\section*{The Leggett mode of a two-band superconductor}

A superconductor with two bands has two pair fields, and the oscillation of their relative phase at fixed total charge is called the Leggett mode. Its frequency follows from two relations between the band densities and the phases, both derived below. At each prompt marked \textbf{Predict}, write down an answer before reading on.

\subsection*{1. Premises and conventions}

We set $\hbar=1$, so that frequencies are energies, and adopt five premises.

\begin{enumerate}
\item The system is clean and at $T=0$. Band $i=1,2$ has energies $\xi_{i\mathbf k}=\xi_{i,-\mathbf k}$, measured from the chemical potential, and a constant density of states $N_i$ per spin and unit volume.
\item Pairs are isotropic spin singlets formed within one band, in the shell $|\xi|<\omega_c$. A real symmetric matrix $V_{ij}$ scatters pairs from band $j$ to band $i$, and positive entries mean attraction. We take $V_{11}>0$, $V_{22}>0$, $\det V>0$ and $V_{12}\neq0$.
\item The cutoff $\omega_c$ is much larger than the gaps and the frequencies considered, and convergent integrals over $\xi$ are extended to infinite limits.
\item The motion is treated in time-dependent mean-field theory, to first order in the departure from the superconducting ground state.
\item The Coulomb force acts through a potential energy $U$ that is the same for electrons of both bands. Perturbations are uniform in space, except in Section 7.
\end{enumerate}

We also allow a weak external probe $W(t)$ that distinguishes the bands, so that their potential energies are $U_1=U+W/2$ and $U_2=U-W/2$. Free oscillations have $W=0$. In a volume $\mathcal V$ the Hamiltonian is
\begin{equation}
H=\sum_{i\mathbf k\sigma}(\xi_{i\mathbf k}+U_i)\,c^\dagger_{i\mathbf k\sigma}c_{i\mathbf k\sigma}
-\frac1{\mathcal V}\sum_{ij}V_{ij}\sum_{\mathbf k\mathbf k'}
c^\dagger_{i\mathbf k\uparrow}c^\dagger_{i,-\mathbf k\downarrow}c_{j,-\mathbf k'\downarrow}c_{j\mathbf k'\uparrow}.
\end{equation}
The dimensionless couplings carry the density of states of their second index:
\begin{equation}\label{eq:lambda}
\lambda_{ij}=V_{ij}N_j,\qquad
D=\lambda_{11}\lambda_{22}-\lambda_{12}\lambda_{21}=N_1N_2\det V>0 .
\end{equation}

\subsection*{2. The equation of motion}

\textbf{Predict.} The interaction fills and empties the orbitals $(\mathbf k\uparrow,-\mathbf k\downarrow)$ together. How many states of these two orbitals does it connect, and which algebra describes them?

It connects two states, the empty one and the doubly occupied one, so a spin $1/2$ describes them. For each band and each $\mathbf k$ define the pseudospin
\begin{equation}
s^z=\tfrac12\left(c^\dagger_{\mathbf k\uparrow}c_{\mathbf k\uparrow}+c^\dagger_{-\mathbf k\downarrow}c_{-\mathbf k\downarrow}-1\right),\qquad
s^-=c_{-\mathbf k\downarrow}c_{\mathbf k\uparrow},\qquad s^+=(s^-)^\dagger ,
\end{equation}
with $s^\pm=s^x\pm is^y$. The fermion anticommutators give $[s^+,s^-]=2s^z$ and $[s^z,s^\pm]=\pm s^\pm$, which are the spin commutation rules. The pair amplitude $F_i$ and the complex pair field $\tilde\Delta_i$ are defined by
\begin{equation}\label{eq:self}
F_i=N_i\int d\xi\,\langle s_i^-\rangle,\qquad \tilde\Delta_i=\sum_jV_{ij}F_j .
\end{equation}
Mean-field factorization of the interaction leaves, apart from a constant, one term for each pseudospin:
\begin{equation}
\begin{aligned}
h&=2(\xi+U_i)s^z-\tilde\Delta_is^+-\tilde\Delta_i^*s^-=\mathbf B_i\cdot\mathbf s,\\
\mathbf B_i&=2\left(-\operatorname{Re}\tilde\Delta_i,\ \operatorname{Im}\tilde\Delta_i,\ \xi+U_i\right).
\end{aligned}
\end{equation}
The Heisenberg equation $\dot{\mathbf s}=i[h,\mathbf s]$ is linear in $\mathbf s$, so it holds for expectation values too. Writing $\mathbf s_i(\xi)$ for these from now on, we have
\begin{equation}\label{eq:bloch}
\dot{\mathbf s}_i=\mathbf B_i\times\mathbf s_i .
\end{equation}

\subsection*{3. The ground state}

\textbf{Predict.} Which relative phase of the two pair fields gives the lowest energy, and how does the answer depend on the sign of $V_{12}$?

The interaction energy per volume is $-\sum_{ij}V_{ij}F_i^*F_j$. Rotating all pseudospins of one band about the $z$ axis changes the phase of its $F_i$ and leaves $|F_i|$ and the kinetic energy as they were. The term that changes is $-2V_{12}\operatorname{Re}(F_1^*F_2)$, and it is lowest when $V_{12}F_1^*F_2$ is real and positive. We can therefore choose both $F_i$ real, and the equilibrium pair fields $\Delta_i$ are then real as well.

With $U_i=0$, each pseudospin has its lowest energy when it points against its field:
\begin{equation}\label{eq:ground}
\mathbf s_i^{(0)}=\frac{1}{2E_i}\left(\Delta_i,\,0,\,-\xi\right),\qquad E_i=\sqrt{\xi^2+\Delta_i^2}.
\end{equation}
Inserting this in \eqref{eq:self} gives $F_i=N_iL_i\Delta_i$ and the gap equations
\begin{equation}\label{eq:gap}
\Delta_i=\sum_j\lambda_{ij}L_j\Delta_j,\qquad
L_j=\int_{-\omega_c}^{\omega_c}\frac{d\xi}{2E_j}=\operatorname{arsinh}\frac{\omega_c}{|\Delta_j|}.
\end{equation}
Since $F_i$ has the sign of $\Delta_i$, the ground state has $V_{12}\Delta_1\Delta_2>0$: the fields are in phase for $V_{12}>0$ and opposite for $V_{12}<0$. The substitution $c_2\to ic_2$ reverses the signs of $V_{12}$ and $\Delta_2$ together. We use it to make $V_{12}$, $\Delta_1$ and $\Delta_2$ positive, and we label the bands so that $\Delta_2\le\Delta_1$.

Let $G=V^{-1}$, whose off-diagonal element is $G_{12}=-g$ with $g=V_{12}/\det V$. The gap equations then read $\sum_jG_{ij}\Delta_j=N_iL_i\Delta_i$, or
\begin{equation}\label{eq:gapinv}
(G_{11}-N_1L_1)\Delta_1=g\Delta_2,\qquad (G_{22}-N_2L_2)\Delta_2=g\Delta_1 .
\end{equation}

\subsection*{4. First relation: how a band responds to its phase}

To first order write $\tilde\Delta_i=\Delta_i+a_i+i\Delta_i\theta_i$, where $a_i$ is the change of amplitude and $\theta_i$ is the phase. We drop the band index until it is needed again. The field changes by $\delta\mathbf B=2(-a,\Delta\theta,U)$, and the first-order part of \eqref{eq:bloch} is $\delta\dot{\mathbf s}=\mathbf B^{(0)}\times\delta\mathbf s+\delta\mathbf B\times\mathbf s^{(0)}$. Its components are
\begin{equation}\label{eq:lin}
\begin{aligned}
\delta\dot s^x&=-2\xi\,w,\\
\delta\dot s^y&=2\xi\,\delta s^x+2\Delta\,\delta s^z+\frac{\Delta U-\xi a}{E},\\
\delta\dot s^z&=-2\Delta\,w,
\end{aligned}
\qquad\text{with}\quad w=\delta s^y+\frac{\Delta\theta}{2E}.
\end{equation}
A pseudospin that turned rigidly with the phase would have $\delta s^y=-\Delta\theta/2E$, so $w$ measures the departure from rigid rotation.

\textbf{Predict.} Raising every electron energy by $U$ makes the pair amplitude rotate as $e^{-2iUt}$. In which combination must $\theta$ and $U$ drive $w$?

That rotation has $\dot\theta=-2U$ and changes no occupation, so the drive must vanish for it. The combination is
\begin{equation}\label{eq:u}
u=\tfrac12\dot\theta+U .
\end{equation}
To confirm this, differentiate the second line of \eqref{eq:lin} and insert the other two, which gives $\delta\ddot s^y=-4E^2w+(\Delta\dot U-\xi\dot a)/E$. Adding $\Delta\ddot\theta/2E$ to both sides yields
\begin{equation}
\ddot w+4E^2w=\frac{\Delta\dot u-\xi\dot a}{E}.
\end{equation}
Let all perturbations vary as $e^{-i\omega t}$ with $0<\omega<2\Delta_2$. Then $4E^2-\omega^2$ is positive for every $\xi$ in both bands, and
\begin{equation}\label{eq:w}
w=\frac{\Delta\dot u-\xi\dot a}{E\,(4E^2-\omega^2)} .
\end{equation}

\textbf{Predict.} Does the amplitude $a$ mix with the phase? Look at the parity of each term in $\xi$.

The term of \eqref{eq:w} containing $\dot a$ is odd in $\xi$ and drops out of $\int w\,d\xi$, because the shell is symmetric and the density of states is constant. The term containing $\dot u$ is even, so by the first line of \eqref{eq:lin} it produces an odd $\delta s^x$. That contributes nothing to the real part of \eqref{eq:self}, which determines $a$. Amplitude and phase therefore decouple, and we set $a_i=0$.

The electron density of band $i$ changes by $\delta n_i=2N_i\int\delta s_i^z\,d\xi$. The third line of \eqref{eq:lin} gives
\begin{equation}\label{eq:ndot}
\delta\dot n_i=-4N_i\Delta_i\int w_i\,d\xi ,
\end{equation}
and inserting \eqref{eq:w} gives the first relation,
\begin{equation}\label{eq:first}
\delta n_i=-2N_if_i\,u_i,\qquad
f_i(\omega)=\int_{-\infty}^{\infty}\frac{2\Delta_i^2\,d\xi}{E_i\,(4E_i^2-\omega^2)} .
\end{equation}
To evaluate $f_i$, put $x_i=\omega/2\Delta_i$ and $\tau=\xi/E_i$. Then $E_i^2=\Delta_i^2/(1-\tau^2)$ and $d\xi/E_i=d\tau/(1-\tau^2)$, so that
\begin{equation}\label{eq:f}
f_i=\int_0^1\frac{d\tau}{1-x_i^2(1-\tau^2)}=\frac{\arcsin x_i}{x_i\sqrt{1-x_i^2}} .
\end{equation}
The last step uses $\arctan\bigl(x/\sqrt{1-x^2}\bigr)=\arcsin x$. At low frequency $f_i\to1$, and \eqref{eq:first} becomes $\dot\theta_i=-2(U_i+\delta n_i/2N_i)$. The phase of a band thus turns at minus twice the shift of its electrochemical potential.

\subsection*{5. Second relation: transfer of pairs}

\textbf{Predict.} The phases must also satisfy the self-consistency condition \eqref{eq:self}. What should $\delta\dot n_1$ be when $\theta_1=\theta_2$, and what should $\delta\dot n_1+\delta\dot n_2$ be for arbitrary phases?

Both should vanish, since a common phase does not change the energy and $H$ conserves the number of electrons. To derive this, write \eqref{eq:self} as $\sum_jG_{ij}\tilde\Delta_j=F_i$ and take the imaginary part, remembering that $s^-=s^x-is^y$:
\begin{equation}
\sum_jG_{ij}\Delta_j\theta_j=-N_i\int\delta s_i^y\,d\xi
=N_iL_i\Delta_i\theta_i-N_i\int w_i\,d\xi .
\end{equation}
For $i=1$, move the term with $L_1$ to the left and use \eqref{eq:gapinv}:
\begin{equation}
-N_1\int w_1\,d\xi=(G_{11}-N_1L_1)\Delta_1\theta_1-g\Delta_2\theta_2=g\Delta_2(\theta_1-\theta_2).
\end{equation}
The gap equation has removed the logarithm $L_1$, and with it the explicit cutoff. The equation for band 2 follows by exchanging the labels. With the relative phase $\varphi=\theta_1-\theta_2$, equation \eqref{eq:ndot} becomes the second relation,
\begin{equation}\label{eq:second}
\delta\dot n_1=-\delta\dot n_2=4J\varphi,\qquad
J=g\Delta_1\Delta_2=\frac{V_{12}\Delta_1\Delta_2}{\det V}>0 .
\end{equation}
A phase difference moves electrons from one band to the other, while the total charge stays fixed.

\subsection*{6. The frequency}

\textbf{Predict.} Combine \eqref{eq:first} and \eqref{eq:second}. Do the two densities of states enter through their sum or through the sum of their reciprocals, and what becomes of $U$?

Differentiate \eqref{eq:first} with respect to time, insert \eqref{eq:u} and \eqref{eq:second}, and divide by $-N_if_i$:
\begin{equation}
\ddot\theta_1+2\dot U+\dot W=-\frac{4J\varphi}{N_1f_1},\qquad
\ddot\theta_2+2\dot U-\dot W=+\frac{4J\varphi}{N_2f_2}.
\end{equation}
On subtraction the reciprocals add and $U$ cancels:
\begin{equation}\label{eq:phi}
\left[\Omega^2(\omega)-\omega^2\right]\varphi=-2\dot W,\qquad
\Omega^2(\omega)=4J\left(\frac1{N_1f_1}+\frac1{N_2f_2}\right).
\end{equation}
By \eqref{eq:lambda}, $J/N_1=\Delta_1\Delta_2\lambda_{12}/D$ and $J/N_2=\Delta_1\Delta_2\lambda_{21}/D$. A free oscillation, with $W=0$ and $\varphi\neq0$, therefore requires
\begin{equation}\label{eq:mode}
\omega^2=\Omega^2(\omega)=\frac{4\Delta_1\Delta_2}{D}\left[\frac{\lambda_{12}}{f_1(\omega)}+\frac{\lambda_{21}}{f_2(\omega)}\right].
\end{equation}
For $\omega\ll2\Delta_2$ we put $f_1=f_2=1$ and obtain the Leggett frequency,
\begin{equation}\label{eq:leggett}
\boxed{\;\omega_L^2=4\Delta_1\Delta_2\,\frac{\lambda_{12}+\lambda_{21}}{\lambda_{11}\lambda_{22}-\lambda_{12}\lambda_{21}}\;}
\end{equation}
It holds under the premises of Section 1 when $\omega_L\ll2\min_i|\Delta_i|$. Reversing the sign of $V_{12}$ reverses $\lambda_{12}+\lambda_{21}$ and $\Delta_1\Delta_2$ together and leaves $D$ unchanged. The formula therefore gives the same positive $\omega_L^2$ for attractive and for repulsive interband coupling of equal strength.

\subsection*{7. The long-range Coulomb force}

\textbf{Predict.} The uniform potential $U$ cancelled, but the Coulomb interaction at wave vector $q$ grows as $1/q^2$. Can it shift the frequency in the limit $q\to0$?

For this section take $W=0$, the low-frequency form $f_i=1$, and perturbations proportional to $e^{i\mathbf q\cdot\mathbf r}$. Add the premise that band $i$ carries a particle current $K_i\nabla\theta_i$ along $\mathbf q$, with a constant stiffness $K_i>0$. The divergence of this current enters the balance \eqref{eq:second}, and Poisson's equation in SI units, with a fixed neutralizing background, determines $U$:
\begin{equation}
\delta\dot n_{1,2}=\pm4J\varphi+K_{1,2}\,q^2\theta_{1,2},\qquad
U=\frac{e^2}{\varepsilon_0q^2}\,(\delta n_1+\delta n_2).
\end{equation}
The transfer terms cancel in the total density, and the remaining factor $q^2$ cancels the Coulomb denominator. Hence $\dot U=(e^2/\varepsilon_0)(K_1\theta_1+K_2\theta_2)$, which is finite as $q\to0$. Differentiating $\dot\theta_i=-\delta n_i/N_i-2U$ now gives
\begin{equation}
\ddot\theta_{1,2}=-\frac{\pm4J\varphi+K_{1,2}\,q^2\theta_{1,2}}{N_{1,2}}-\frac{2e^2}{\varepsilon_0}(K_1\theta_1+K_2\theta_2).
\end{equation}
The Coulomb term is the same in both equations, so at $q\to0$ their difference is $\ddot\varphi=-\omega_L^2\varphi$. The other eigenvalue of this pair of equations is $\omega^2=2e^2(K_1+K_2)/\varepsilon_0$, and it belongs to the in-phase motion $\theta_1=\theta_2$. The charge $e$ appears in that eigenvalue and is absent from $\omega_L$.

\subsection*{8. The range of the formula}

\textbf{Predict.} When the frequency dependence of $f_i$ is kept, does the root $\omega_0$ of \eqref{eq:mode} lie above or below $\omega_L$? Must there be a root below $2\Delta_2$?

The integrand in \eqref{eq:f} grows with $x_i$, so $\Omega^2(\omega)$ falls steadily from its initial value $\omega_L^2$ while $\omega^2$ rises. There is thus at most one root below $2\Delta_2$, and there is one whenever $\omega_L<2\Delta_2$. The denominator in \eqref{eq:f} lies between $1-x_i^2$ and $1$, and $x_1\le x_2$, so $1-x_2^2\le1/f_i\le1$. At the root this gives $\omega_L^2(1-\omega_0^2/4\Delta_2^2)\le\omega_0^2\le\omega_L^2$, or
\begin{equation}\label{eq:bound}
\frac{\omega_L}{\sqrt{1+\omega_L^2/4\Delta_2^2}}\le\omega_0\le\omega_L .
\end{equation}
Since $(1+y)^{-1/2}\ge1-y/2$ for $y\ge0$, the relative error $(\omega_L-\omega_0)/\omega_L$ is at most $\omega_L^2/8\Delta_2^2$.

As $\omega$ approaches the pair-breaking threshold $2\Delta_2$, $1/f_2$ tends to zero. Let $r=\Delta_2/\Delta_1<1$, so that $x_1=r$ at the threshold. A root below it exists if and only if $\Omega^2(2\Delta_2)<4\Delta_2^2$, which by \eqref{eq:f} and \eqref{eq:mode} is the condition
\begin{equation}\label{eq:crit}
\frac{\lambda_{12}}{D}<\frac{\arcsin r}{\sqrt{1-r^2}} .
\end{equation}

\textbf{Predict.} For $2\Delta_2<\omega<2\Delta_1$ the denominator of \eqref{eq:w} vanishes at some $\xi$ in band 2. Can an undamped mode exist there?

Switch the probe on slowly, which replaces $\omega$ by $\omega+i0$. Equations \eqref{eq:second} and \eqref{eq:phi} give the response
\begin{equation}\label{eq:chi}
\chi(\omega)\equiv-\frac{\delta n_1}{W}=\frac{8J}{\Omega^2(\omega)-\omega^2}.
\end{equation}
For $x_2>1$ the integrand of \eqref{eq:f} has a pole at $\tau_0=\sqrt{x_2^2-1}/x_2$. The pole contributes $i\pi/(2x_2^2\tau_0)$, and the principal value is $-\operatorname{artanh}\tau_0/(x_2^2\tau_0)$. With $\operatorname{artanh}\tau_0=\operatorname{arcosh}x_2$ their sum is
\begin{equation}\label{eq:fabove}
f_2=\frac{i\pi/2-\operatorname{arcosh}x_2}{x_2\sqrt{x_2^2-1}} .
\end{equation}
Write $\Omega^2-\omega^2=P-iQ$ with real $P$ and $Q$. In this interval $f_1$ is real and $\operatorname{Im}f_2>0$, so $Q>0$ and \eqref{eq:mode} has no real root. The response there is a continuous absorption spectrum,
\begin{equation}\label{eq:abs}
\operatorname{Im}\chi=\frac{8JQ}{P^2+Q^2}.
\end{equation}

\subsection*{9. Illustration: a Raman peak in a model of the MgB$_2$ kind}

Call band 1 the $\sigma$ band and band 2 the $\pi$ band. The assumed parameters are $\Delta_\sigma=7$ meV, $\Delta_\pi=2.5$ meV, $\omega_c=70$ meV, $\lambda_{12}=0.04$ and $\lambda_{21}=0.03$, so the results below belong to the model and not to the compound. The given reading to be interpreted is a Raman peak at 9 meV. We assume that the light acts as the probe $W$ and that the Raman spectrum is proportional to $\operatorname{Im}\chi$.

The gap equations \eqref{eq:gap}, with $L_1=3.00$ and $L_2=4.03$, fix the diagonal couplings:
\begin{equation}\label{eq:diag}
\lambda_{11}=\frac{1-\lambda_{12}L_2r}{L_1}=0.314,\qquad
\lambda_{22}=\frac{1-\lambda_{21}L_1/r}{L_2}=0.186.
\end{equation}
Then $D=0.0572$, which is positive as required, and \eqref{eq:leggett} gives $\omega_L=9.25$ meV, close to the reading.

\textbf{Predict.} Does this agreement show that the model has a Leggett mode at the position of the peak?

It does not, because the threshold is $2\Delta_\pi=5.0$ meV and $\omega_L/2\Delta_\pi=1.85$, which violates the condition attached to \eqref{eq:leggett}. The left side of \eqref{eq:crit} is 0.699 and exceeds the right side, 0.391, so there is no undamped mode below the threshold either. Between $2\Delta_\pi$ and $2\Delta_\sigma$, numerical maximization of \eqref{eq:abs}, with $f_1$ from \eqref{eq:f} and $f_2$ from \eqref{eq:fabove}, locates a damped resonance at 5.86 meV. At the given reading the absorption is a fraction 0.082 of its value at that maximum.

Does the absorption show any feature at $\omega_L$? The plot gives the spectrum \eqref{eq:abs} between $2\Delta_\pi$ and $2\Delta_\sigma$, divided by its maximum, for the assumed gaps and the couplings $\lambda_{12}=0.04$ and $\lambda_{21}=0.03$. It rises from zero at the threshold, peaks at 5.86 meV and then falls smoothly, with no feature at the reading of 9 meV or at $\omega_L=9.25$ meV.

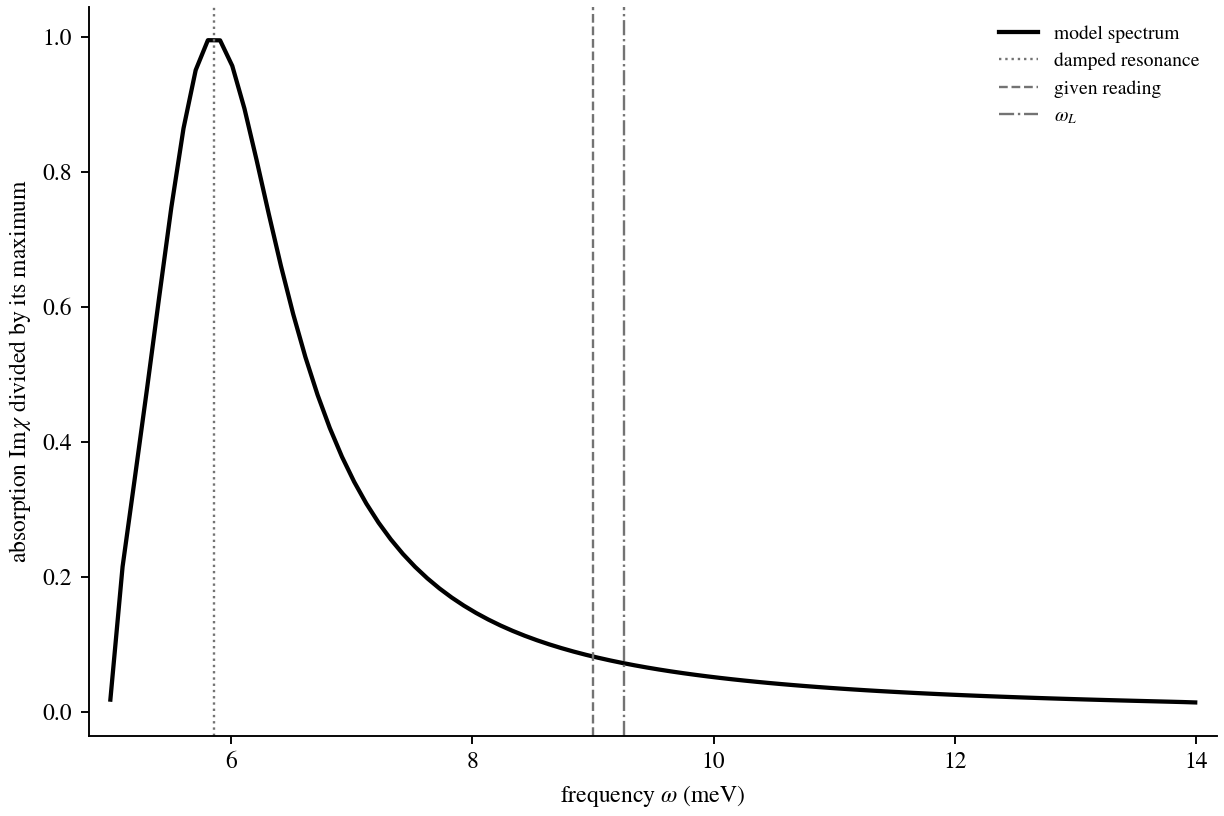

\textbf{Predict.} With the gaps held fixed, which change of the couplings brings \eqref{eq:leggett} into its range?

The interband couplings must be reduced, since $\omega_L^2$ vanishes with them. Divide both by an assumed factor of 50 and recompute the diagonal couplings from \eqref{eq:diag}. Now $\omega_L=1.091$ meV, and the root of \eqref{eq:mode} is $\omega_0=1.082$ meV. The root lies 0.79 percent below $\omega_L$ and above the lower bound of 1.066 meV from \eqref{eq:bound}. The Leggett formula thus describes this mode, which lies below $2\Delta_\pi$, whereas a peak at 9 meV lies above $2\Delta_\pi$ and has to be compared with the spectrum \eqref{eq:abs}.